# Two-sided energy bounds on a thermal resistance

**The statement.** A body receives power $Q>0$ through a source face, spread uniformly over the face's area $S$, and gives it up at a sink held at temperature zero. Let $T$ be the steady temperature, $\bar T$ its mean over the source face, and $R=\bar T/Q$. Then

$$
\underbrace{\frac{2\bar v}{Q}-\frac{1}{Q^2}\int k|\nabla v|^2\,dV}_{R_-[v]}\;\le\;R\;\le\;\underbrace{\frac{1}{Q^2}\int\frac{|\mathbf p|^2}{k}\,dV}_{R_+[\mathbf p]}
\tag{1}
$$

for each admissible trial temperature $v$, with source mean $\bar v$, and each admissible trial flux $\mathbf p$. The comments below say what "admissible" means, prove (1), and apply it to a heater on a silicon-on-insulator film.

## Comments on the premises

**On "temperature zero".** All temperatures are rises above the sink. The body $\Omega$ is bounded and connected, with a Lipschitz boundary made of three parts: the source $\Gamma_s$, the sink $\Gamma_0$ of positive area, and an adiabatic rest $\Gamma_a$. The conductivity $k$ may vary with position and jump between layers. It lies between two positive constants and does not depend on temperature. Layers touch without contact resistance, and no heat is generated inside.

**On "trial temperature".** Admissible $v$ have a finite integral of $v^2+|\nabla v|^2$ and vanish on $\Gamma_0$. A continuous, piecewise smooth $v$ with bounded gradient that is zero on the sink qualifies. It need not satisfy any flux condition, either at the source or between layers.

**On "trial flux".** Admissible $\mathbf p$ are square-integrable and satisfy

$$
\int \mathbf p\cdot\nabla v\,dV=-Q\,\bar v\qquad\text{for every admissible }v.
\tag{2}
$$

This one line contains both the zero divergence and the boundary fluxes. To see this for a piecewise smooth $\mathbf p$, apply the divergence theorem in each smooth piece $\Omega_i$ with outward normal $\mathbf n_i$:

$$
\int\mathbf p\cdot\nabla v\,dV=\sum_i\oint_{\partial\Omega_i}v\,\mathbf p\cdot\mathbf n_i\,dA-\sum_i\int_{\Omega_i}v\,\nabla\cdot\mathbf p\,dV .
$$

The volume terms vanish if $\nabla\cdot\mathbf p=0$ in each piece. The terms on internal faces cancel in pairs if the normal component of $\mathbf p$ is continuous there. On the outer boundary, with outward normal $\mathbf n$, three conditions act:

- on $\Gamma_s$, $\mathbf p\cdot\mathbf n=-Q/S$, because heat enters against the outward normal;
- on $\Gamma_a$, $\mathbf p\cdot\mathbf n=0$;
- on $\Gamma_0$, $v=0$, so the flux there is left free.

What remains is $-(Q/S)\int_{\Gamma_s}v\,dA=-Q\bar v$, which is (2).

**On the true solution.** The true $T$ is the admissible temperature whose flux $\mathbf q=-k\nabla T$ satisfies (2). Under the premises above, the Lax–Milgram theorem gives one and only one such $T$. Hence $T$ is an admissible temperature and $\mathbf q$ an admissible flux, even where corners or heater edges spoil smoothness.

**On "source-mean".** Put $\mathbf p=\mathbf q$ and $v=T$ in (2):

$$
\int k|\nabla T|^2dV=\int\frac{|\mathbf q|^2}{k}dV=Q\bar T=Q^2R .
\tag{3}
$$

The mean enters because the source flux is uniform. For a source flux $s$ that varies over the face, the same boundary integral gives $\int_{\Gamma_s}sT\,dA$, and the bounded temperature is then the flux-weighted mean.

## Comments on the proof

**The lower bound.** Expand a square that cannot be negative:

$$
0\le\int k|\nabla(T-v)|^2dV=\int k|\nabla T|^2dV-2\int k\nabla T\cdot\nabla v\,dV+\int k|\nabla v|^2dV .
$$

The first term is $Q^2R$ by (3). In the second, $k\nabla T=-\mathbf q$, so (2) gives $\int k\nabla T\cdot\nabla v\,dV=Q\bar v$. Therefore

$$
Q^2\left(R-R_-[v]\right)=\int k|\nabla(T-v)|^2dV\ge0 .
\tag{4}
$$

**The upper bound.** Expand the other square:

$$
0\le\int\frac{|\mathbf p-\mathbf q|^2}{k}dV=\int\frac{|\mathbf p|^2}{k}dV-2\int\frac{\mathbf p\cdot\mathbf q}{k}dV+\int\frac{|\mathbf q|^2}{k}dV .
$$

Since $\mathbf q/k=-\nabla T$, the middle term is $+2\int\mathbf p\cdot\nabla T\,dV=-2Q\bar T=-2Q^2R$. The last term is $Q^2R$. Therefore

$$
Q^2\left(R_+[\mathbf p]-R\right)=\int\frac{|\mathbf p-\mathbf q|^2}{k}dV\ge0 .
\tag{5}
$$

Equations (4) and (5) prove (1). The errors in $R$ are quadratic in the errors of the trial fields.

**The gap can be computed without $T$.** Expanding $|\mathbf p+k\nabla v|^2/k$ and using (2) for the cross term gives

$$
Q^2\left(R_+[\mathbf p]-R_-[v]\right)=\int\frac{|\mathbf p+k\nabla v|^2}{k}dV .
\tag{6}
$$

The gap measures how badly the two trial fields violate Fourier's law when paired. The midpoint of the two bounds differs from $R$ by at most half the gap.

**A finite-element result is a lower bound.** Let $V_h$ be a linear space of admissible temperatures, and let $v_h\in V_h$ satisfy

$$
\int k\nabla v_h\cdot\nabla w\,dV=Q\bar w\qquad\text{for every }w\in V_h ,
$$

with all integrals and the linear solution free of error. Setting $w=v_h$ gives $\int k|\nabla v_h|^2dV=Q\bar v_h$, so

$$
R_-[v_h]=\frac{2\bar v_h}{Q}-\frac{\bar v_h}{Q}=\frac{\bar v_h}{Q}\le R .
\tag{7}
$$

The computed resistance is thus itself the lower bound.

**The trap in the upper bound.** Inserting $-k\nabla v_h$ into $R_+$ returns $\bar v_h/Q$ again, which is the lower bound. The reason is that this flux satisfies (2) for $w\in V_h$, while admissibility demands it for every admissible temperature. If $-k\nabla v_h$ were admissible, (6) would give zero gap, and $v_h$ would already equal $T$. An upper bound therefore needs a flux that is balanced separately.

## Comments on a worked case

**The model.** A strip heater of half-width $a$ and length $\ell$ lies on a silicon film of thickness $d$ and conductivity $k_f$. Below the film is a buried oxide of thickness $h$ and conductivity $k_o$, and below that the handle wafer. Cooling is taken to hold the handle's upper face, $z=0$, at temperature zero. The cell extends over $-b<x<b$. Its sides, its ends and the top outside the heater are adiabatic. The heater is a uniform surface flux

$$
s(x)=\frac{Q}{2a\ell}\ \ (|x|<a),\qquad s(x)=0\ \ (a<|x|<b).
$$

**One auxiliary problem serves both bounds.** For constants $K,G>0$ let $\theta$ solve

$$
-K\theta''+G\theta=s,\qquad \theta'(\pm b)=0,
$$

with $\theta$ and $\theta'$ continuous. With $m=\sqrt{G/K}$ and $s_0=Q/(2a\ell)$,

$$
\theta=\frac{s_0}{G}\begin{cases}1-\dfrac{\sinh m(b-a)}{\sinh mb}\cosh mx, & |x|<a,\\ \dfrac{\sinh ma}{\sinh mb}\cosh m(b-|x|), & a<|x|<b.\end{cases}
$$

Both pieces satisfy the differential equation. Their slopes agree at $|x|=a$ by inspection. Their values agree because $\sinh mb=\sinh ma\cosh m(b-a)+\cosh ma\sinh m(b-a)$. Averaging over $|x|<a$ and dividing by $Q$ gives

$$
\frac{\bar\theta}{Q}=\mathcal F(K,G)=\frac{1}{2a\ell G}\left[1-\frac{\sinh ma\,\sinh m(b-a)}{ma\,\sinh mb}\right].
\tag{8}
$$

**Trial temperature.** Take $v=\theta(x)$ in the film and $v=\theta(x)\,z/h$ in the oxide. This is continuous and vanishes at $z=0$. Integrating over $z$ gives

$$
\int k|\nabla v|^2dV=\ell\int_{-b}^{b}\left[K_1\theta'^2+G_o\theta^2\right]dx,\qquad K_1=k_fd+\tfrac13k_oh,\quad G_o=\frac{k_o}{h}.
$$

Choose $\theta$ as the auxiliary solution with $K=K_1$, $G=G_o$. Multiplying its equation by $\theta$ and integrating by parts shows that the energy equals $\ell\int s\theta\,dx=Q\bar\theta$. As in (7),

$$
R_-=\mathcal F(K_1,G_o).
\tag{9}
$$

**Trial flux.** Let $j(x)$ be the downward flux through the oxide, and let $I(x)$ be the lateral heat flow in the film per unit length along the strip. In the oxide put $p_x=0$, $p_z=-j$. In the film put

$$
p_x=\frac{I}{d},\qquad p_z=-\left[j+(s-j)\frac{z-h}{d}\right].
$$

The divergence in the film is $(I'-s+j)/d$, so it vanishes when $I'=s-j$. The normal flux is continuous at $z=h$ and equals the heater flux at the top. With $I$ continuous and $I(\pm b)=0$, the flux is admissible. Integrating over $z$, with

$$
\beta=\frac{d}{3k_f},\qquad \alpha=\frac{h}{k_o}+\beta,\qquad K_2=k_fd,
$$

gives

$$
Q^2R_+=\ell\int_{-b}^{b}\left[\frac{I^2}{K_2}+\alpha j^2+\beta sj+\beta s^2\right]dx .
\tag{10}
$$

**Choosing $j$.** Let $\gamma=1+\beta/(2\alpha)$, and let $\varphi$ solve $-K_2\varphi''+\varphi/\alpha=\gamma s$ with $\varphi'(\pm b)=0$. Put

$$
I=-K_2\varphi',\qquad j=\frac{\varphi-\beta s/2}{\alpha}.
$$

Then $I'=\gamma s-\varphi/\alpha=s-j$, as required. Integration by parts gives $\int I^2/K_2\,dx=-\int I\varphi'\,dx=\int(s-j)\varphi\,dx$. The integrand of (10) can therefore be replaced by

$$
j(\alpha j+\beta s-\varphi)+s\varphi+\beta s^2=\tfrac12\beta sj+s\varphi+\beta s^2=s\left[\gamma\varphi+\left(\beta-\frac{\beta^2}{4\alpha}\right)s\right].
$$

By linearity $\varphi$ is $\gamma$ times the auxiliary solution with $K=K_2$, $G=1/\alpha$. Since $\ell\int s^2dx=Q^2/(2a\ell)$,

$$
R_+=\gamma^2\mathcal F(K_2,1/\alpha)+\frac{1}{2a\ell}\left(\beta-\frac{\beta^2}{4\alpha}\right).
\tag{11}
$$

**A separate value to test the bracket.** Expand $s$ in $\cos\lambda_nx$ with $\lambda_n=n\pi/b$. In the oxide each mode with $n\ge1$ varies as $\sinh\lambda_nz$. Matching temperature and flux at $z=h$ gives the ratio of top temperature to top flux:

$$
Z_n=\frac{1}{k_f\lambda_n}\,\frac{w_n+t_n}{1+w_nt_n},\qquad w_n=\frac{k_f}{k_o}\tanh\lambda_nh,\quad t_n=\tanh\lambda_nd .
$$

The uniform mode has $Z_0=h/k_o+d/k_f$. The cosine coefficients of $s$ are $2s_0\sin(\lambda_na)/(\lambda_nb)$, and the source mean of $\cos\lambda_nx$ is $\sin(\lambda_na)/(\lambda_na)$. Hence

$$
R=\frac{1}{2a\ell}\left[\frac abZ_0+\sum_{n=1}^{\infty}\frac{2\sin^2\lambda_na}{\lambda_n^2ab}Z_n\right].
\tag{12}
$$

All terms are non-negative, so stopping at $n=N$ gives a value not above $R$. Because $t_n<1$, $(w_n+t_n)/(1+w_nt_n)\le1/t_n$. With $\sum_{n>N}n^{-3}<1/(2N^2)$ and $t_n\ge t_N$, the omitted part of $R$ is less than

$$
\frac{1}{2a\ell}\,\frac{b^2}{\pi^3ak_fN^2t_N}.
$$

**Numbers.** The inputs are:

| quantity | value |
|---|---|
| heater half-width $a$ | 5 µm |
| cell half-width $b$ | 50 µm |
| heater length $\ell$ | 1 mm |
| film thickness $d$ | 2 µm |
| oxide thickness $h$ | 1 µm |
| film conductivity $k_f$ (compiled value for silicon, Ioffe Institute) | 130 W/(m K) |
| oxide conductivity $k_o$ (assumed) | 1.4 W/(m K) |

Assigning the compiled silicon value to the film is a premise of the model, so the resistance below belongs to the model. Equations (9) and (11) give

$$
R_-=20.84\ \text{K/W},\qquad R_+=21.61\ \text{K/W}.
$$

Their midpoint is 21.22 K/W. It differs from $R$ by at most 0.384 K/W, which is 1.8 % of the lower bound. The series (12), summed to $N=400$, gives 21.57 K/W, with an omitted part below 7.8 × 10⁻⁵ K/W. It lies between the two bounds.

For $Q=0.5$ W the source-mean rise is therefore bracketed by $QR_-=10.42$ K and $QR_+=10.80$ K. The bracket follows from the two trial fields alone, without the series.

The upper bound $R_+$ and the lower bound $R_-$ lie close together for a thin film and move apart as the film thickness $d$ grows, so the same two trial fields bracket $R$ less tightly in a thick film. Both are plotted from (11) and (9) with $a=5$ µm, $b=50$ µm, $\ell=1$ mm, $h=1$ µm, $k_f=130$ W/(m K) and $k_o=1.4$ W/(m K) held fixed. The vertical line marks the film of the worked case, $d=2$ µm.

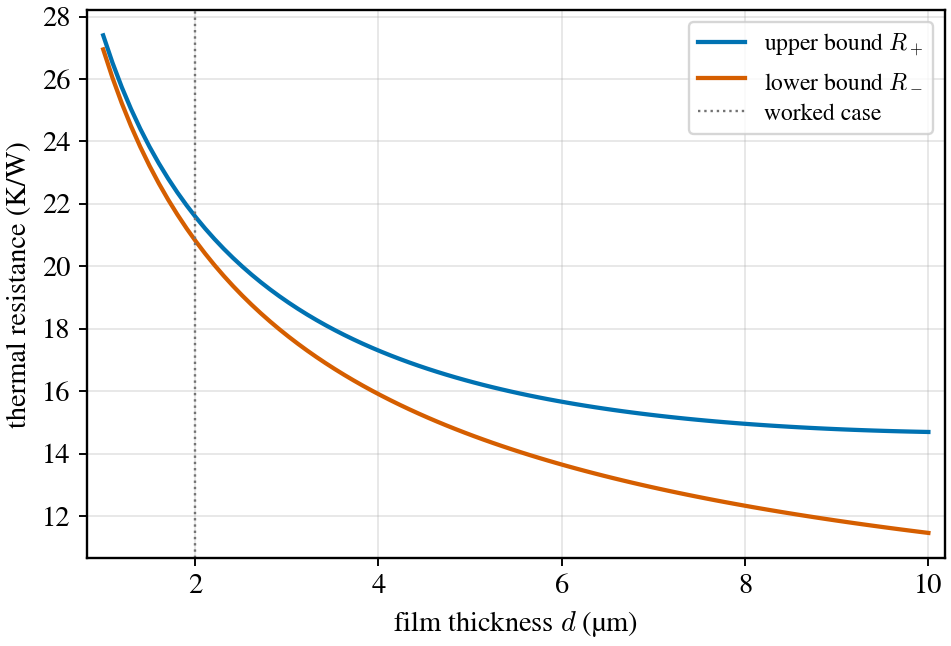

